**Conventions.** Let $-\varepsilon u''-bu'=f$ on $(0,1)$ with fixed Dirichlet values, $b,f\in C^1[0,1]$, $b\ge\beta>0$, $0<\varepsilon\le1$, and even $N\ge4$. Half the cells, of length $h$, fill $[0,t]$; the rest have length $H$. With $h_i=x_i-x_{i-1}$ and $d_i=(U_i-U_{i-1})/h_i$, upwinding reads
$$(\Lambda U)_i:=-\varepsilon(d_{i+1}-d_i)-b_ih_{i+1}d_{i+1}=h_{i+1}f_i .$$
$C$ is independent of $\varepsilon$ and $N$.

**Wrong attempt.** Take $t=\min(1/2,\,2\varepsilon/\beta)$.

1. Since $h/\varepsilon\le4/(\beta N)$, the fine part contributes at most $C/N$.
2. Beyond $t$ the layer is exponentially small, so it also contributes at most $C/N$.
3. Hence the maximum nodal error is at most $C/N$. **(Wrong.)**

**Symptom.** Test $b=\beta=1$, $f=0$, $u(0)=1$, $u(1)=0$. Substitution gives
$$U_i=\frac{W_i-W_N}{1-W_N},\quad W_i=\prod_{j\le i}\frac1{1+h_j/\varepsilon},\quad u=\frac{e^{-x/\varepsilon}-e^{-1/\varepsilon}}{1-e^{-1/\varepsilon}} .$$
Let $\varepsilon=1/N$ and $N\to\infty$. At the first node beyond $t$ the error tends to $e^{-2}/3-e^{-4}$, which is 0.0268, not to zero.

**Faulty line.** It is line 2. At $t=2\varepsilon/\beta$ the layer factor $y(x)=e^{-\beta x/\varepsilon}$ equals $e^{-2}$ for every $N$. The choice
$$t=\min\left(\tfrac12,\ \tfrac{2\varepsilon\ln N}{\beta}\right)$$
gives $y(t)=N^{-2}$ whenever $t<1/2$.

**Mended derivation: stability.** $\Lambda$ has non-positive off-diagonal entries and is irreducibly diagonally dominant, so its inverse is non-negative. For a unit source at $x_m$, take the barrier $\Phi=1/\beta$ up to $x_m$, then let it fall with slopes
$$s_{m+1}=\frac1{\varepsilon+\beta h_{m+1}},\qquad s_{j+1}=\frac{\varepsilon s_j}{\varepsilon+\beta h_{j+1}} .$$
$\Lambda\Phi$ dominates the source, and $\beta\sum h_js_j=1-\varepsilon s_N$ keeps $\Phi\ge0$. Superposition gives, for $E=U-u$,
$$\max|E_i|\le\frac1\beta\sum_i|(\Lambda E)_i| .$$

**Derivative bounds.** Solve $\varepsilon(u')'+bu'=-f$ for $u'$. The boundary values force $|u'(0)|\le C/\varepsilon$, so $|u'|\le C(1+\varepsilon^{-1}y)$. The differentiated equation, solved likewise, bounds both $|u''|$ and $\varepsilon|u'''|$ by $C(1+\varepsilon^{-2}y)$.

**Residual.** Put $\eta_i=(u_i-u_{i-1})/h_i-u'(x_i)$. Integrating the differential equation over a cell gives
$$(\Lambda E)_i=\varepsilon(\eta_{i+1}-\eta_i)-\int_{x_i}^{x_{i+1}}\big[(b-b_i)u'+f-f_i\big]dx .$$
The integrals sum to at most $C/N$. For the rest, $|\eta_i|\le\int|u''|$ over its cell, and on two equal cells of length $k$, $|\eta_{i+1}-\eta_i|\le k\int|u'''|$ over both.

- **Fine pairs** (all pairs if $t=1/2$): the sum is at most $Ch/\varepsilon\le C\ln N/N$, because $h/\varepsilon=2t/(\varepsilon N)\le4\ln N/(\beta N)$.
- **Other pairs, $\varepsilon\le1/N$:** the sum is at most $2\varepsilon\int_{t-h}^1|u''|dx\le C(\varepsilon+y(t-h))\le C/N$, since $y(t-h)=N^{-2+4/N}\le1/N$.
- **Other pairs, $\varepsilon>1/N$:** coarse pairs give at most $CH(1+y(t)/\varepsilon)\le C/N$; the pair at $t$ gives at most $C(\varepsilon(h+H)+y(t-h))\le C/N$.

Therefore
$$\max_i|U_i-u(x_i)|\le C\,\frac{\ln N}{N}.$$

The plot below shows the test problem with $\beta=1$ and $\varepsilon=1/N$: the error at the first node beyond $t$ on the wrong mesh, and the peak error in the fine part of the mended mesh. The negligible terms $W_N$ and $e^{-1/\varepsilon}$ are dropped, and the peak is taken with the node number treated as continuous. The first curve levels off at 0.0268, while the second starts higher but keeps falling as $N$ grows.

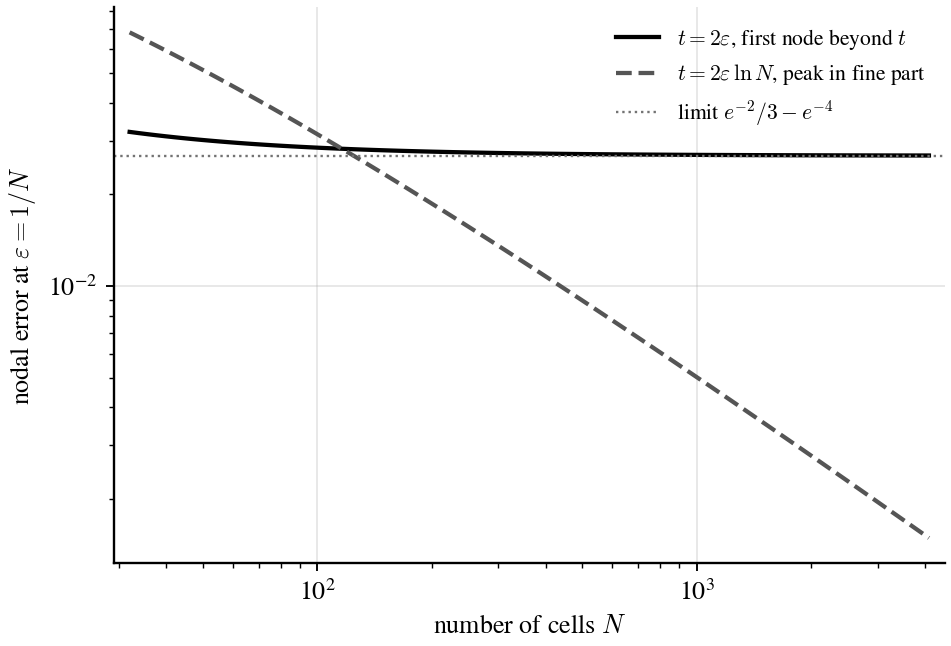

**Size in a GaAs drift-region model.** Let 10 V drop linearly at 300 K, with constant mobility, Boltzmann statistics and no generation or recombination. The Einstein relation gives $b=1$ and $\varepsilon=k_BT/(qV)$, here 0.00259. Let $u$ be electron density divided by its value at the contact $x=0$, towards which electrons drift, with $u(1)=0$. This is the test problem above. For $N=$ 256:

| Choice of $t$ | Maximum nodal error, % of contact density |
|---|---|
| $2\varepsilon$ (wrong) | 2.76 |
| $2\varepsilon\ln N$ | 1.54 |

The wrong mesh has its maximum error at the first node beyond $t$, where the unresolved layer remainder enters the coarse cells.